Spin Hall magnetoresistance of a metal on a magnetic insulator

A nonmagnetic metal film fills 0 ≤ z ≤ t. A magnetic insulator with unit magnetisation vector m touches it at z = 0, and its upper face at z = t is free. An electric field E along x drives the charge current. Spins are counted along y, the polarisation axis of the spin Hall current that flows along z.

Symbols and conventions:
• σ is the conductivity of the metal, σ/2 for each spin channel.
• θ is the spin Hall angle and λ the spin diffusion length.
• V_s = V↑ − V↓ is the spin accumulation in volts, where V↑ and V↓ are the electrochemical potentials of the channels divided by the carrier charge.
• J_s = J↑ − J↓ is the spin current density along z, in units of charge current density.
• G is the real mixing conductance per area. The interface passes a spin current density G V_s into the magnet when the spins are transverse to m, and none when they are parallel to m.

The magnetisation acts on the metal through this interface condition alone. Transport is linear and steady, and the film is uniform along x and y.

PROBLEM 1. Two coupled currents

Each spin channel shows a Hall effect, with opposite signs for up and down. Find J_s and the charge current density J_x, and the equation for V_s.

Solution. Let F be the driving field in a channel. Symmetry under rotation about y makes the Hall part antisymmetric, so for the up channel

J↑z = (σ/2)(F↑z + θ F↑x)
J↑x = (σ/2)(F↑x − θ F↑z)

The down channel has −θ in place of θ. Uniformity along x gives F↑x = F↓x = E, and the definition of V_s gives F↑z − F↓z = −dV_s/dz. Subtracting the z-currents and adding the x-currents yields

J_s = θσE − (σ/2) dV_s/dz   (1)
J_x = σE + θ(σ/2) dV_s/dz   (2)

Equation (1) holds the spin Hall effect, and equation (2) its inverse.

Spin relaxation removes spin current at a rate proportional to the accumulation. The length λ is defined by dJ_s/dz = −σV_s/(2λ²). In the steady state E does not depend on z, so (1) turns this into

d²V_s/dz² = V_s/λ²   (3)

Averaging (2) over the thickness needs the two end values of V_s:

J̄ = σE + θσ [V_s(t) − V_s(0)]/(2t)   (4)

PROBLEM 2. Magnetisation parallel to the spins

Let m point along y. Find the accumulation and the mean current.

Solution. Neither face passes spin current, so J_s = 0 at z = 0 and z = t. By (1), the slope dV_s/dz equals 2θE at both faces. The solution of (3) with these slopes is

V∥(z) = 2θEλ sinh((z − t/2)/λ) / cosh(t/(2λ))

Its end values are opposite:

V∥(t) = −V∥(0) = 2θEλ tanh(t/(2λ))

Equation (4) then gives

J̄∥ = σE [1 + 2θ²(λ/t) tanh(t/(2λ))]   (5)

The accumulation drives a spin current back against the spin Hall current. The inverse effect turns this backflow into extra charge current along E, so J̄∥ exceeds σE.

PROBLEM 3. Magnetisation perpendicular to the spins

Let m lie in the x–z plane. Find the accumulation and the spin current that the magnet absorbs.

Solution. The magnet lies below the film, so the spin current entering it is −J_s(0). The interface condition is therefore J_s(0) = −G V_s(0), while J_s(t) = 0 as before.

Add to V∥ a solution of (3) that has zero slope at the free face:

V⊥(z) = V∥(z) + C cosh((t − z)/λ)

With the abbreviations T = t/λ and g = 2λG/σ, the condition at z = 0 becomes

−C sinh T = g [V∥(0) + C cosh T]

Inserting V∥(0) from Problem 2 gives

C = 2θEλ g tanh(T/2) / (sinh T + g cosh T)   (6)

The accumulation at the interface is then

V⊥(0) = −2θEλ tanh(T/2) / (1 + g coth T)

Multiply by −G and divide by σE to obtain the spin current at the interface relative to σE:

ξ = J_s(0)/(σE) = θ g tanh(T/2) / (1 + g coth T)   (7)

The absorbed spins are transverse to m, so their angular momentum acts on the magnetisation as a torque. A carrier holds spin ħ/2 and charge of magnitude e. The torque per area thus has magnitude (ħ/2e)|ξ|σE. This is the spin-orbit torque of the bilayer.

PROBLEM 4. The resistivity change

Find the resistivity difference between the two orientations, relative to 1/σ, to order θ².

Solution. The two accumulations differ by the term with C. Equation (4) gives

J̄⊥ − J̄∥ = −θσ C (cosh T − 1)/(2t)

Insert (6), divide numerator and denominator by sinh T, and use (cosh T − 1)/sinh T = tanh(T/2):

(J̄⊥ − J̄∥)/(σE) = −r

r = θ² (λ/t) · 2λG tanh²(t/(2λ)) / [σ + 2λG coth(t/λ)]   (8)

The resistivity is ρ = E/J̄. Write J̄∥ = σE(1 + a), where a is the θ² term in (5). Then

σ(ρ⊥ − ρ∥) = 1/(1 + a − r) − 1/(1 + a)   (9)

Both a and r are proportional to θ², so the right side equals r plus terms of order θ⁴. To order θ²,

(ρ⊥ − ρ∥)/ρ = r, with ρ = 1/σ

Turning m from perpendicular to parallel lowers the resistivity by the fraction r. With m perpendicular, the magnet drains the accumulation, which weakens the backflow and its extra charge current.

Comparison of (7) and (8) links the resistance signal to the torque:

r = θ (λ/t) tanh(t/(2λ)) · ξ   (10)

One factor θ makes the spin current, and the second converts the change of backflow into charge current.

PROBLEM 5. An arbitrary direction of m

Find the resistivity for a general unit vector m, to order θ², with spin relaxation equal for all spin directions.

Solution. Split the unit vector along y into a part parallel to m and a part transverse to it:

ŷ = m_y m + (ŷ − m_y m)

The equations are linear. The first part produces the accumulation V∥ and the second V⊥, each along its own direction. The y-component of the total is

m_y² V∥ + (1 − m_y²) V⊥

This component enters (4), so the current interpolates between the two cases with the same weights. To order θ²,

ρ(m) = ρ∥ + (r/σ)(1 − m_y²)   (11)

Rotating m in the x–z plane keeps m_y = 0 and leaves the resistivity constant. Rotation in the x–y or y–z plane sweeps the full change r.

PROBLEM 6. The thickness with the largest signal

At fixed θ, λ, σ and G, which thickness maximises r?

Solution. In terms of T and g, equation (8) reads

r = θ² g tanh²(T/2) / [T(1 + g coth T)]

Set the derivative of ln r with respect to T to zero and multiply by T:

2T/sinh T + gT/[sinh T (sinh T + g cosh T)] = 1   (12)

Both terms on the left fall steadily as T grows, because T/sinh T falls and sinh T + g cosh T rises. Their sum starts at 3 for T → 0 and tends to 0 for T → ∞. Equation (12) therefore has one root. The derivative of ln r is positive below it and negative above it, so the root is the maximum.

PROBLEM 7. A model of W on thulium iron garnet

A W film of thickness 4 nm lies on thulium iron garnet. The film is patterned into a strip 0.1 mm long and 0.01 mm wide, which carries 0.1 mA. Treat the garnet as the magnetic insulator of the preceding problems. The material parameters are assumed:

• σ = 5 × 10⁵ S/m
• λ = 1.5 nm
• |θ| = 0.1
• G = 2 × 10¹⁴ S/m²

Find the resistivity change, the voltage change, the torque and the best thickness. The results belong to this model.

Solution. First form the two dimensionless numbers:

T = t/λ = 2.67
g = 2λG/σ = 1.20

Equation (8) gives

r = 0.154 %

The undivided form (9), which keeps all orders of θ in this model, gives 0.152 %.

The strip resistance to lowest order is R = L/(σwt) = 5000 Ω. Turning m from y to x or z at constant current raises the voltage by

ΔV = I R r = 0.770 mV

Turning it back lowers the voltage by the same amount.

For the torque, equation (7) gives |ξ| = 0.0472. The mean charge current density is I/(wt) = 2.50 × 10⁹ A/m², which equals σE to lowest order. The torque per area is then

(ħ/2e)|ξ| I/(wt) = 3.88 × 10⁻⁸ J/m²

Solving (12) with this g gives T = 2.27, or a thickness of 3.41 nm. The signal there is r = 0.157 %. The best film for the relative resistance change is thinner than the specified one, and at the specified thickness the model reaches the fraction 0.982 of the maximum.

The plot below shows r from equation (8) against the film thickness for the assumed G, a quarter of it and four times it, with λ = 1.5 nm, σ = 5 × 10⁵ S/m and |θ| = 0.1 held fixed. Each curve rises steeply in thin films, passes a broad maximum and falls slowly in thick ones. A larger G raises the signal but hardly moves the best thickness.

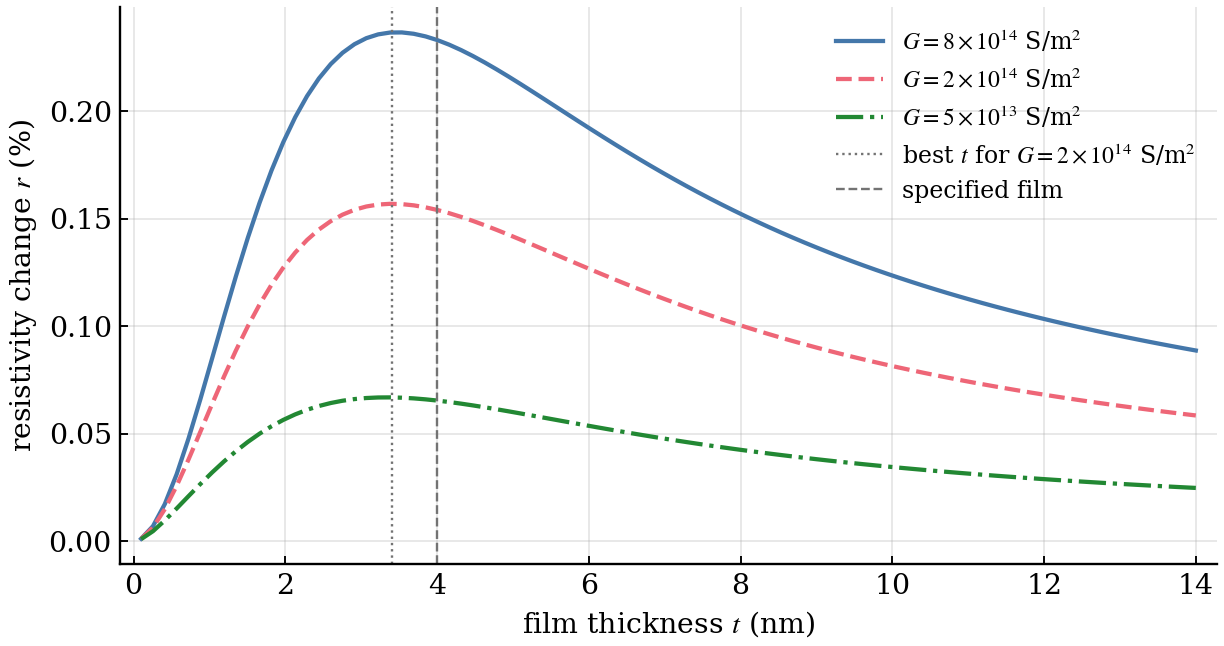

